# Peak microwave absorption: margin comments on a wrong attempt and its repair

The attempt in lines (W1) to (W3) below is **wrong**: it leaves out stimulated emission and so loses the factor $h\nu/kT$. Equations (1) to (5), which come before it, are sound and serve again in the repair.

## Premises

**On the gas.** Take an ideal gas of rigid rotors in one vibrational state, without nuclear spin and without static fields. It is in thermal equilibrium at temperature $T$ and pressure $p$, with number density $N=p/kT$. The probing wave is too weak to disturb the populations, and the refractive index is set to 1. Units are SI. The absorption coefficient is defined by $dI/dz=-\alpha I$, where $I$ is the intensity.

**On the populations.** A line of frequency $\nu$ joins a lower level $J$ to an upper level $J'$. The lower level holds a fraction $f$ of all molecules, its $2J+1$ sublevels $M$ counted together. The number densities *per sublevel* in the lower and upper levels are

$$n_l=\frac{Nf}{2J+1},\qquad n_u=n_l\,e^{-x},\qquad x=\frac{h\nu}{kT}. \tag{1}$$

**On the line strength.** Let $\mu$ be the component of the permanent dipole along the principal axis that drives the transition. The line strength $S$ is defined by summing the squared matrix element of the dipole vector over the sublevels of both levels. The three laboratory directions contribute equally, so

$$\sum_{M,M'}|\langle J'M'|\boldsymbol\mu|JM\rangle|^2=\mu^2S,\qquad \sum_{M,M'}|\langle J'M'|\mu_Z|JM\rangle|^2=\frac{\mu^2S}{3}. \tag{2}$$

**On the width.** Collisions are taken to set the line shape. At probe frequency $\nu'$ it is a Lorentzian of unit area,

$$g(\nu')=\frac{1}{\pi}\,\frac{\Delta\nu}{(\nu'-\nu)^2+\Delta\nu^2},\qquad g(\nu)=\frac{1}{\pi\Delta\nu}. \tag{3}$$

Here $\Delta\nu$ is the *half* width at half maximum, in ordinary frequency. We take $\Delta\nu=\gamma p\ll\nu$, with a broadening coefficient $\gamma$ independent of $p$ and $J$, and lines that do not overlap.

**On the transition rate.** A field $\mathcal E_0\cos 2\pi\nu't$ polarised along $Z$ carries the intensity $I=c\varepsilon_0\mathcal E_0^2/2$. Fermi's golden rule gives the rate from one sublevel to another as

$$W_{MM'}=\frac{\pi^2\mathcal E_0^2}{h^2}\,|\langle J'M'|\mu_Z|JM\rangle|^2\,g(\nu').$$

Multiply by the photon energy $h\nu$, sum with (2), and replace $\mathcal E_0^2$ by $2I/c\varepsilon_0$:

$$h\nu\sum_{M,M'}W_{MM'}=\kappa\,g\,I,\qquad \kappa=\frac{2\pi^2\nu\mu^2S}{3\varepsilon_0hc}. \tag{4}$$

**On the linear rotor.** With the rotational constant $B$ in frequency units, the levels are $E_J=hBJ(J+1)$, and the line $J+1\leftarrow J$ lies at $\nu=2B(J+1)$. The operator $\mu_Z=\mu\cos\theta$ conserves $M$, and the spherical harmonics give

$$|\langle J+1,M|\cos\theta|J,M\rangle|^2=\frac{(J+1)^2-M^2}{(2J+1)(2J+3)}.$$

The sum over $M$ from $-J$ to $J$ is $(J+1)/3$. With $b=hB/kT$, therefore,

$$S=J+1,\qquad f=\frac{(2J+1)\,e^{-bJ(J+1)}}{Q},\qquad Q=\sum_{J=0}^\infty(2J+1)\,e^{-bJ(J+1)}. \tag{5}$$

**On the numbers.** The example is a model process gas of linear molecules, standing in for OCS. Its $J=2\leftarrow1$ line is placed at the given frequency of 24.3 GHz, so that $B$ is 6.075 GHz and $S=2$. The gas is at 300 K and 10 Pa in a cell of length 1 m. We assume a dipole moment of 0.7 D and a broadening coefficient of 50 kHz/Pa, and all numerical results are the model's. These inputs give:

- number density $N$: 2.41 × 10²¹ m⁻³
- half width $\Delta\nu$: 0.500 MHz
- partition function $Q$: 1029.3
- lower-level fraction $f$: 0.00291
- energy ratio $x$: 0.00389

## The wrong attempt

**First line.** Every lower sublevel holds $n_l$ molecules per unit volume. By (4), upward transitions take from the wave a power per unit volume

$$P_\uparrow=\kappa\,g\,I\,n_l. \tag{W1}$$

**Second line.** The attempt equates this power with the loss of intensity per unit length:

$$-\frac{dI}{dz}=P_\uparrow,\qquad \alpha_{\rm wrong}=\kappa\,g\,n_l. \tag{W2}$$

**Third line.** At the line centre, (1), (3) and (4) then give

$$\alpha_{\rm wrong}(\nu)=\frac{2\pi Nf\,\nu\,\mu^2S}{3\varepsilon_0hc\,(2J+1)\,\Delta\nu}\qquad\text{(wrong)}. \tag{W3}$$

For the model line this wrong answer is 1.48 m⁻¹. The cell would absorb 77.2 % of the incident power.

## The symptom

**Two checks that miss the fault.** Expression (W3) has the dimension of an inverse length. It is also independent of pressure, since $N$ and $\Delta\nu$ are both proportional to $p$. A missing factor that depends on $x$ alone affects neither check.

**The check that finds it.** Put the gas in black-body radiation at its own temperature. By detailed balance, each line must then remove as much power from the radiation as it returns by spontaneous emission.

Planck's law gives the energy density per unit frequency, $\rho=(8\pi h\nu^3/c^3)/(e^x-1)$. Since all polarisation directions give the same sum in (2), the coefficient $\alpha$ applies to this isotropic radiation too. A narrow line removes the power per unit volume

$$P_{\rm abs}=c\rho\int\alpha\,d\nu'=\frac{8\pi h\nu^3}{c^2}\,\frac{1}{e^x-1}\int\alpha\,d\nu'.$$

Einstein's spontaneous rate, summed over the sublevels of both levels, is $16\pi^3\nu^3\mu^2S/3\varepsilon_0hc^3$. Multiplying by $h\nu\,n_u$ gives the emitted power per unit volume,

$$P_{\rm sp}=\frac{8\pi h\nu^3}{c^2}\,\kappa\,n_u.$$

Because $n_u(e^x-1)=n_l-n_u$ by (1), the ratio is

$$\frac{P_{\rm abs}}{P_{\rm sp}}=\frac{\int\alpha\,d\nu'}{\kappa\,(n_l-n_u)}. \tag{6}$$

Line (W2) has $\int\alpha\,d\nu'=\kappa n_l$, which makes this ratio $1/(1-e^{-x})$. For the model line it is 258, where equilibrium requires 1. The ratio exceeds 1 for every line, so no other line can make up the difference. The gas would draw net heat from radiation at its own temperature, against the second law of thermodynamics.

## The faulty line

**The fault is in (W2).** Line (W1) counts the upward transitions correctly, but they are not the whole exchange with the wave. The operator $\mu_Z$ is Hermitian, so the golden rule gives the same rate $W_{MM'}$ downward as upward. Each stimulated downward transition adds a photon to the wave that drives it, and the wave regains

$$P_\downarrow=\kappa\,g\,I\,n_u.$$

For the model line, $P_\downarrow$ is 99.61 % of $P_\uparrow$. The attenuation is the remainder after this cancellation. Spontaneous emission does not depend on $I$ and therefore makes no contribution to $\alpha$.

**Which populations to subtract.** The rates connect sublevels, so the difference to take is $n_l-n_u$, with the degeneracies already counted in $S$. In the model, the whole level $J=2$ holds $\tfrac53e^{-x}$, or 1.66, times as many molecules as the whole level $J=1$. Subtracting these totals would give the wrong sign and predict gain in a gas at equilibrium.

## The mended derivation

**The net loss.** Replace (W2) by $-dI/dz=P_\uparrow-P_\downarrow$:

$$\alpha=\kappa\,g\,(n_l-n_u)=\kappa\,g\,n_l\,(1-e^{-x}). \tag{7}$$

The ratio (6) now equals 1 at every temperature. At the line centre,

$$\alpha_{\max}=\frac{2\pi Nf\,\nu\,\mu^2S}{3\varepsilon_0hc\,(2J+1)\,\Delta\nu}\,\bigl(1-e^{-h\nu/kT}\bigr). \tag{8}$$

**Where the second power of $\nu$ comes from.** For $h\nu\ll kT$, expand $1-e^{-x}=x-x^2/2+\dots$ and keep the first term. The factor $h\nu/kT$ cancels the $h$ in the denominator and supplies a further power of $\nu$:

$$\boxed{\alpha_{\max}=\frac{2\pi Nf\,\nu^2\mu^2S}{3\varepsilon_0c\,kT\,(2J+1)\,\Delta\nu}} \tag{9}$$

This holds for a weak probe, thermal populations, an isolated pressure-broadened line and $\Delta\nu\ll\nu\ll kT/h$. It exceeds (8) by the relative amount $x/2$ to first order, which is 0.19 % for the model line. If the full width $2\Delta\nu$ is used in the denominator, the $2\pi$ becomes $4\pi$.

**Why the pressure drops out.** In the pure gas $N/\Delta\nu=1/\gamma kT$, and no other factor in (9) contains $p$. The area under the line is $\pi\Delta\nu\,\alpha_{\max}$. Doubling the pressure thus doubles the area and the width and leaves the height unchanged.

**Where the third power of $\nu$ comes from.** For a linear rotor with $b\ll1$, replace the sum for $Q$ by an integral over $J$. The substitution $y=J(J+1)$ gives $Q=1/b$. Then (5) yields

$$\frac{fS}{2J+1}=b\,(J+1)\,e^{-E_J/kT}=\frac{h\nu}{2kT}\,e^{-E_J/kT},$$

and (9) becomes

$$\alpha_{\max}=\frac{\pi Nh\,\mu^2\nu^3}{3\varepsilon_0c\,(kT)^2\,\Delta\nu}\,e^{-E_J/kT}. \tag{10}$$

One power of $\nu$ comes from the photon energy, one from the population difference and one from $S=J+1$. The degeneracy $2J+1$ has cancelled.

**Which line is strongest.** Put $m=J+1$ and treat it as continuous. Since $\Delta\nu$ is the same for all lines, (10) varies as $m^3e^{-bm(m-1)}$. Its logarithmic derivative vanishes when $3/m=b(2m-1)$, so

$$m=\frac{1+\sqrt{1+24/b}}{4},\qquad\text{and for } b\ll1,\qquad J+1\simeq\sqrt{\frac{3kT}{2hB}}. \tag{11}$$

At this maximum $x=2bm\simeq\sqrt{6b}$, so $b\ll1$ also secures the premise $x\ll1$ there. For the model, the two forms in (11) give 39.5 and 39.3. Maximising the unexpanded expression (8) numerically gives 39.3. By (8), the strongest line starts from the level with $J$ equal to 38 and lies at 474 GHz.

**A check on the prefactor.** The imaginary part of the electric susceptibility is related to the absorption by $\alpha=2\pi\nu'\chi''/c$. The Kramers–Kronig relation then gives the static rotational susceptibility as

$$\chi(0)=\frac{c}{\pi^2}\int_0^\infty\frac{\alpha}{\nu'^2}\,d\nu'.$$

Take the limit of sharp lines and write $n_J$ for the density per sublevel of level $J$. By (7), each line contributes $c\kappa(n_J-n_{J+1})/\pi^2\nu^2$. For the linear rotor $S/\nu=1/2B$ is the same for all lines, so the sum telescopes to its first term, $n_0=N/Q$:

$$\chi(0)=\frac{\mu^2}{3\varepsilon_0hB}\sum_{J=0}^\infty(n_J-n_{J+1})=\frac{N\mu^2}{3\varepsilon_0hBQ}\simeq\frac{N\mu^2}{3\varepsilon_0kT}.$$

This is the Langevin–Debye law for a dilute polar gas. With (W2) the subtracted terms are absent, and the susceptibility comes out too large by the factor $\sum_Je^{-bJ(J+1)}$, which is 28.4 in the model.

## The size of the error

**On the $J=2\leftarrow1$ line.** Dividing (W3) by (8) gives

$$\frac{\alpha_{\rm wrong}(\nu)}{\alpha_{\max}}=\frac{1}{1-e^{-x}}=\frac{kT}{h\nu}+\frac12+O(x). \tag{12}$$

At 24.3 GHz and 300 K the attempt is too large by a factor of 257.7, of which the leading term $kT/h\nu$ accounts for 257.2. This factor is independent of the assumed dipole moment and broadening coefficient.

The mended peak coefficient is 0.005732 m⁻¹ from (8), 0.005743 m⁻¹ from (9) and 0.005745 m⁻¹ from (10), against the wrong 1.48 m⁻¹. A cell of length $L$ absorbs the fraction $1-e^{-\alpha_{\max}L}$ at the line centre. For the model cell this is 0.572 %, against the wrong 77.2 %.

**Along the spectrum.** The factor (12) falls as the frequency rises, so no single rescaling repairs (W3):

| Line | $\nu$ (GHz) | Wrong, (W3) (m⁻¹) | Mended, (8) (m⁻¹) | Ratio |
|---|---|---|---|---|
| 1 ← 0 | 12.15 | 0.370 | 7.19 × 10⁻⁴ | 515 |
| 2 ← 1 | 24.3 | 1.48 | 0.00573 | 258 |
| 10 ← 9 | 121.5 | 33.9 | 0.653 | 52.0 |
| 39 ← 38 | 473.9 | 133 | 9.73 | 13.7 |

**On the scaling.** For a linear rotor, (W3) varies as $\nu^2e^{-E_J/kT}$, one power of $\nu$ short of (10). Its maximum obeys $2/m=b(2m-1)$, so it lies at $m=(1+\sqrt{1+16/b})/4\simeq\sqrt{kT/hB}$. To leading order, the slip lowers the frequency of the strongest line by the factor $\sqrt{2/3}$. In the model it puts the maximum at a value of $J+1$ of 32.3, where (8) puts it at 39.3.

The missing power of $\nu$ shows as a difference in slope when the peak coefficients (W3) and (8) are plotted on logarithmic axes against the line frequency $\nu=2B(J+1)$, with $J$ treated as continuous, $B$ held at 6.075 GHz and $T$ at 300 K. At low frequency the wrong curve rises as $\nu^2$ and the mended one as $\nu^3$, until the Boltzmann factor turns both over, the wrong one first. The gap between them is the factor (12), which narrows from 515 at the lowest line to 13.7 at the strongest.

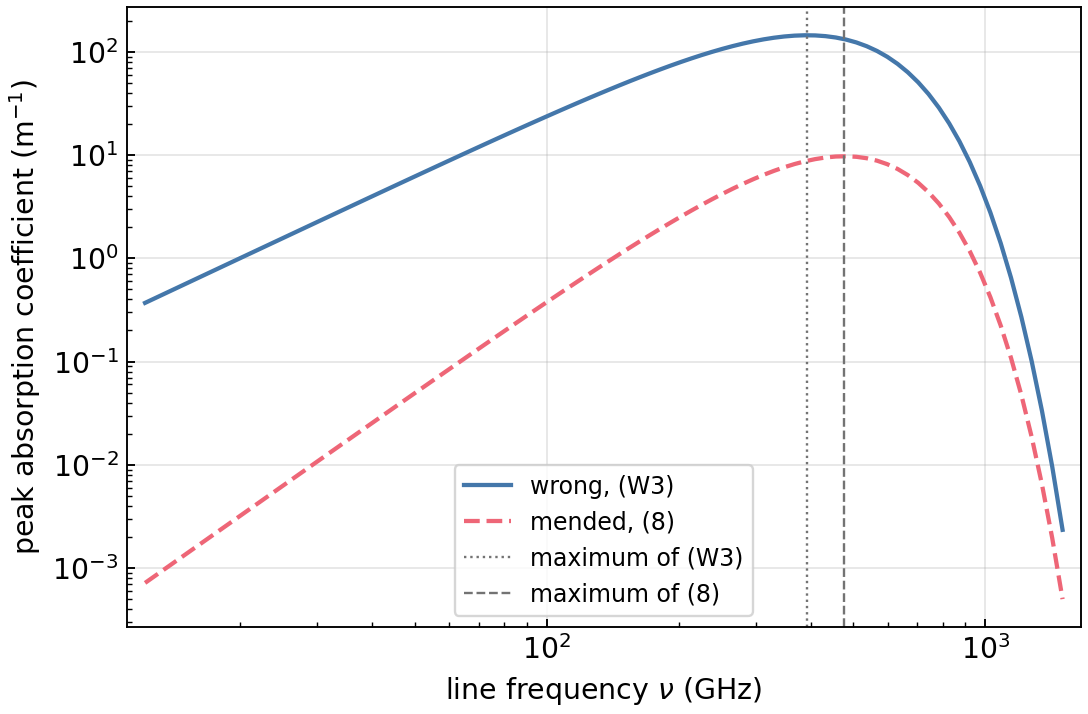

